# Salpeter equation: limits and scaling for muonium S states

**Premises.** Set $\hbar=c=1$. Two point Dirac particles of masses $m\le M$, with zero total momentum and free propagators, interact through the instantaneous kernel $V=-a/r$. Define $m_t=m+M$, $\mu=mM/m_t$ and

$$H_1=\boldsymbol\alpha_1\cdot\mathbf p+\beta_1m,\qquad H_2=-\boldsymbol\alpha_2\cdot\mathbf p+\beta_2M,$$

$$\varepsilon_1=\sqrt{p^2+m^2},\qquad \varepsilon_2=\sqrt{p^2+M^2},\qquad \Lambda_i^\pm=\tfrac12(1\pm H_i/\varepsilon_i).$$

Write $\phi_{+-}=\Lambda_1^+\Lambda_2^-\phi$, and likewise for the other sectors.

## 1. Eliminate the relative energy

With relative energy $\omega$ and $\phi=\int\chi\,d\omega/2\pi$, the Bethe–Salpeter equation is

$$\chi=iG_1(\tfrac E2+\omega)\,G_2(\tfrac E2-\omega)\,V\phi,\qquad G_i(z)=\frac{\Lambda_i^+}{z-\varepsilon_i+i0}+\frac{\Lambda_i^-}{z+\varepsilon_i-i0}.$$

In the mixed sectors both poles lie on one side of the real axis, so the integral vanishes. The residues give $1/(E-\varepsilon_1-\varepsilon_2)$ for $++$ and $-1/(E+\varepsilon_1+\varepsilon_2)$ for $--$. The Salpeter equation follows:

$$(E-H_1-H_2)\phi=KV\phi,\qquad K=\Lambda_1^+\Lambda_2^+-\Lambda_1^-\Lambda_2^-,\qquad \phi_{+-}=\phi_{-+}=0.\tag{1}$$

Multiplication by $K$ gives $EK\phi=(\varepsilon_1+\varepsilon_2+K^2VK^2)\phi$, with a Hermitian operator on the right. The conserved norm is therefore

$$\langle\phi|K|\phi\rangle=\langle\phi_{++}|\phi_{++}\rangle-\langle\phi_{--}|\phi_{--}\rangle.$$

The Breit equation with the same $V$ replaces $K$ by 1 and keeps the mixed sectors. At zero total momentum their free energies obey $|\varepsilon_1-\varepsilon_2|\le M-m$. In an external field the two momenta vary independently, these energies cover the real axis, and $V$ couples a bound level to them: continuum dissolution. Dropping $\phi_{--}$ from (1) gives the no-pair equation

$$(E-\varepsilon_1-\varepsilon_2)\phi_{++}=\Lambda_1^+\Lambda_2^+V\phi_{++},$$

which has no mixed sector and hence no such dissolution.

## 2. Identify the parameters

Since $a$ is dimensionless, $E-m_t=\mu f(a,x)$ with $x=m/M$. Exchanging the particles maps $x$ to $1/x$, so $x\le1$ covers all mass ratios. Put $\eta=x/(1+x)^2\le1/4$. The momentum scales of an $nS$ state are $\mu a/n$, $m$ and $M$.

## 3. Expand for weak coupling

For $a\ll1$ at fixed $x$, write $E=m_t+E_2+E_4+E_5+\dots$ with $E_k\propto a^k$. The Schrödinger function $\psi$ gives

$$E_2=-\frac{\mu a^2}{2n^2},\qquad |\psi(0)|^2=\frac{(\mu a)^3}{\pi n^3},\qquad \langle p^4\rangle=(\mu a)^4\,\frac{8n-3}{n^4}.$$

At momentum transfer $q$, the positive-energy spinor overlap of particle 1 is $1-q^2/8m^2$ to second order, plus a spin–orbit term that averages to zero in S states. Including particle 2 and the kinetic correction,

$$E_4=-\frac{\langle p^4\rangle}{8}\left(\frac1{m^3}+\frac1{M^3}\right)+\frac{\pi a}{2}|\psi(0)|^2\left(\frac1{m^2}+\frac1{M^2}\right)=\mu a^4\left[\frac{3(1-3\eta)}{8n^4}-\frac{1-4\eta}{2n^3}\right].$$

For two exchanges with loop momentum $p\gg\mu a$, the external particles are at rest. The $++$ and $--$ intermediate states contribute $8a^2|\psi(0)|^2\int_0^\infty(W_++W_-)\,dp/p^2$, where

$$W_\pm=-\frac{(\varepsilon_1\pm m)(\varepsilon_2\pm M)}{4\varepsilon_1\varepsilon_2(\varepsilon_1+\varepsilon_2\mp m_t)}.$$

Rationalising the denominators gives

$$W_++W_-=-\frac{1}{4m_tp^2}\left[\frac{4Mm^2+(2M-m)p^2}{\varepsilon_1}+\frac{4mM^2+(2m-M)p^2}{\varepsilon_2}\right].$$

Its small-$p$ terms, $-2\mu/p^2+1/2m_t$, belong to the lower orders and are subtracted. The correspondingly subtracted integrals are $\int dp/(p^2\varepsilon_1)=-1/m^2$ and $\int dp/(p^4\varepsilon_1)=2/(3m^4)$, and likewise for $\varepsilon_2$. Thus

$$E_5=-\frac{2\mu a^5}{3\pi n^3}(2-3\eta).$$

For $1S$, $E_4=-\mu a^4(1-7\eta)/8$ changes sign at $\eta=1/7$. Its recoil part $7\eta\mu a^4/8$ equals $|E_5|$ at

$$\eta_*=\frac{32a}{21\pi+48a}.$$

## 4. Take the limits in the mass ratio

The $--$ part of $E_5$ is the leading difference between the Salpeter and no-pair levels:

$$E_{--}=-2a^2|\psi(0)|^2J,\qquad J=\int_0^\infty j\,dp,\qquad j=-4W_-/p^2.$$

For $x\ll1$ there are three regimes:

| Range | $p\ll m$ | $m\ll p\ll M$ | $p\gg M$ |
|---|---|---|---|
| Leading $j$ | $p^2/(8m^2M^3)$ | $1/(4M^3)$ | $1/(2p^3)$ |

The asymptotes cross at $p=\sqrt2\,m$ and $p=2^{1/3}M$. Setting $m=0$ and $u=(p+\varepsilon_2)/M$ gives $M^2J=\int_1^\infty2\,du/(1+u)^3=1/4$. On the plateau, the factor $1-m/\varepsilon_1$ adds $-m/(4M^3p)$ to $j$, so

$$M^2J=\tfrac14\left[1-x\ln(1/x)+O(x)\right],\qquad E_{--}/E_5\simeq3x^2/8.$$

At $x=1$, the substitution $p=m\sinh t$ gives $m^2J=5/6-\pi/4$.

How closely does $j$ follow its three limiting forms? The plot shows $M^3j$ against $p/M$ for an assumed ratio $M/m$ = 207, that of muonium, together with the leading form in each range. The full integrand rises as $p^2$, levels off somewhat below the plateau $M^3j=1/4$ and falls as $p^{-3}$, lying furthest below the asymptotes near the two marked crossovers.

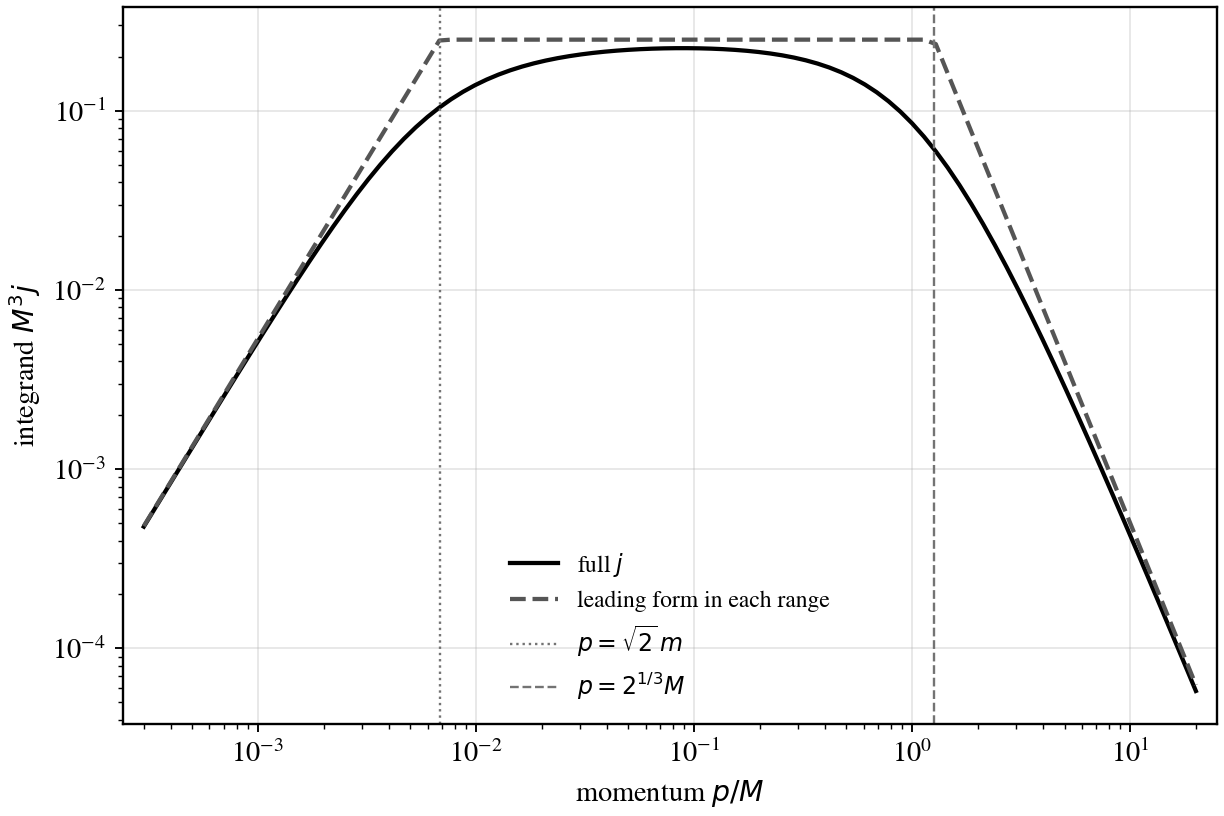

As $x\to0$, $E_4$ becomes the $a^4$ term of the Dirac level $m[1+a^2/(n-1+\sqrt{1-a^2})^2]^{-1/2}$. That level is even in $a$, whereas $E_5\to-4ma^5/(3\pi n^3)$. Hence (1) does not reduce to the Dirac equation. The $-+$ sector of the Breit equation supplies the cancelling term

$$4a^2|\psi(0)|^2\int_0^\infty\frac{dp}{\varepsilon_1(\varepsilon_1+m)^2}=\frac{4ma^5}{3\pi n^3}.$$

## 5. Examine strong coupling

For $p\gg M$ the masses drop out of the no-pair equation. In the singlet, the spinor overlaps multiply to $(1+\cos\theta)/2$, with $\theta$ the scattering angle. Take the trial amplitude $p^{-2}$ on $P<p<Pe^L$, with $P\gg M$. To leading order in $L\gg1$,

$$\langle E\rangle=2LP\left[1-\frac{a}{4\pi}\int_0^\infty(Q_0+Q_1)\frac{dy}{y}\right],$$

where $Q_l$ are Legendre functions of the second kind with argument $(1+y^2)/2y$. The two integrals are $\pi^2/2$ and 2. Letting $P\to\infty$ shows that the no-pair energy is unbounded below for

$$a>a_c=\frac{8\pi}{\pi^2+4}.$$

## 6. Evaluate for model muonium

Take the electron mass for $m$, the fine-structure constant for $a$, and an assumed ratio $M/m$ = 207. The results belong to this Coulomb-kernel model.

| Term (eV) | $1S$ | $2S$ |
|---|---|---|
| $E_2$ | −13.5 | −3.39 |
| $E_4$ | −1.74 × 10⁻⁴ | −5.51 × 10⁻⁵ |
| $E_5$ | −4.43 × 10⁻⁶ | −5.54 × 10⁻⁷ |
| $E_{--}$, included in $E_5$ | −3.76 × 10⁻¹¹ | −4.70 × 10⁻¹² |

The coupling 0.00730 lies far below $a_c$ = 1.81. The $1S$ momentum $\mu a$ is 3.71 keV, and the crossovers of $j$ lie at 0.723 MeV and 133 MeV.

Since $\eta$ = 0.00478 exceeds $\eta_*$ = 0.00352, the recoil part of $E_4$ exceeds $|E_5|$ for $1S$. Quadrature gives $4M^2J$ = 0.972, against 0.974 from the logarithmic formula. Dropping $\phi_{--}$ raises each S level at order $a^5$ by the fraction 8.48 × 10⁻⁶ of $|E_5|$.